# Distance from the Fermi circle as a cutoff

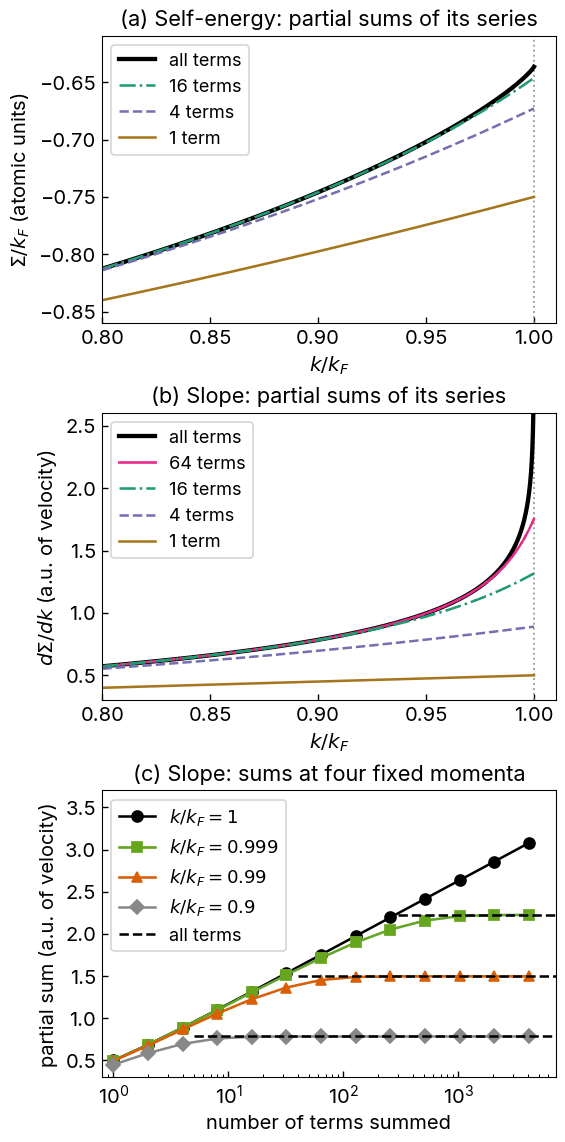

In the Hartree–Fock approximation, an electron of momentum $k$ in an unpolarised two-dimensional gas at zero temperature has an exchange self-energy $\Sigma(k)$. For unscreened Coulomb repulsion and a sharply filled Fermi circle of radius $k_F$, it has a power series in $x=k/k_F<1$. In atomic units,

$$\frac{\Sigma}{k_F}=-1+\sum_{n\ge0}\frac{c_n}{2n+2}\,x^{2n+2},\qquad \frac{d\Sigma}{dk}=\sum_{n\ge0}c_n\,x^{2n+1}.$$

Here $c_n=a_na_{n+1}$, where $a_n$ are the expansion coefficients of $(1-z)^{-1/2}$. For large $n$, $c_n\to1/(\pi n)$.

**The value converges.** Follow the dotted line in panel (a). At $x=1$ the terms fall as $1/(2\pi n^2)$, so the remainder after $N$ terms is about $1/(2\pi N)$. Four times as many terms should leave roughly a quarter of the error. Compare the gaps below the black curve for 4 and 16 terms.

**The slope does not.** Differentiation removes one power of $n$ from the denominator. On the dotted line in panel (b), go from 4 to 16 to 64 terms: the two upward steps are nearly equal. Each quadrupling adds about $\ln4/\pi\approx0.44$, however many terms have already been summed. Every partial sum is a polynomial with a finite endpoint, but the endpoints climb without limit.

**Distance ends the climb.** Panel (c) holds the momentum fixed and lets the number of terms grow. At $k_F$ the black points settle onto a straight line against $\log N$. Just inside, at $x=1-\delta$, each term carries the extra factor $x^{2n+1}\approx e^{-2n\delta}$. Terms with $n\ll1/(2\delta)$ hardly notice it; those with $n\gg1/(2\delta)$ are suppressed. The other sequences therefore first follow the black one, then level off.

The plateaus show how this cutoff works. Extend the dashed line for $x=0.99$ leftwards until it meets the black sequence: the crossing lies near $N=28$. For $x=0.999$ it lies near $N=280$. In both cases

$$N_{\text{eff}}\approx\frac{0.28}{\delta}.$$

The full sum at distance $\delta$ thus equals the sum at the Fermi circle itself, cut off after $N_{\text{eff}}$ terms. A tenfold approach to the circle buys one more decade of the black line, and the vertical spacing of the upper two plateaus is the rise over that decade, $\ln10/\pi$.

This also predicts a slope for which no plateau is drawn. For $\delta=10^{-4}$, read the black line at $N\approx2800$: the result is just under 3. The logarithmic divergence $d\Sigma/dk\sim\pi^{-1}\ln(1/\delta)$ is the harmonic sum of panel (c), with $1/\delta$ setting its length. It belongs to bare exchange with a sharp Fermi edge; screening the interaction makes the slope at $k_F$ finite.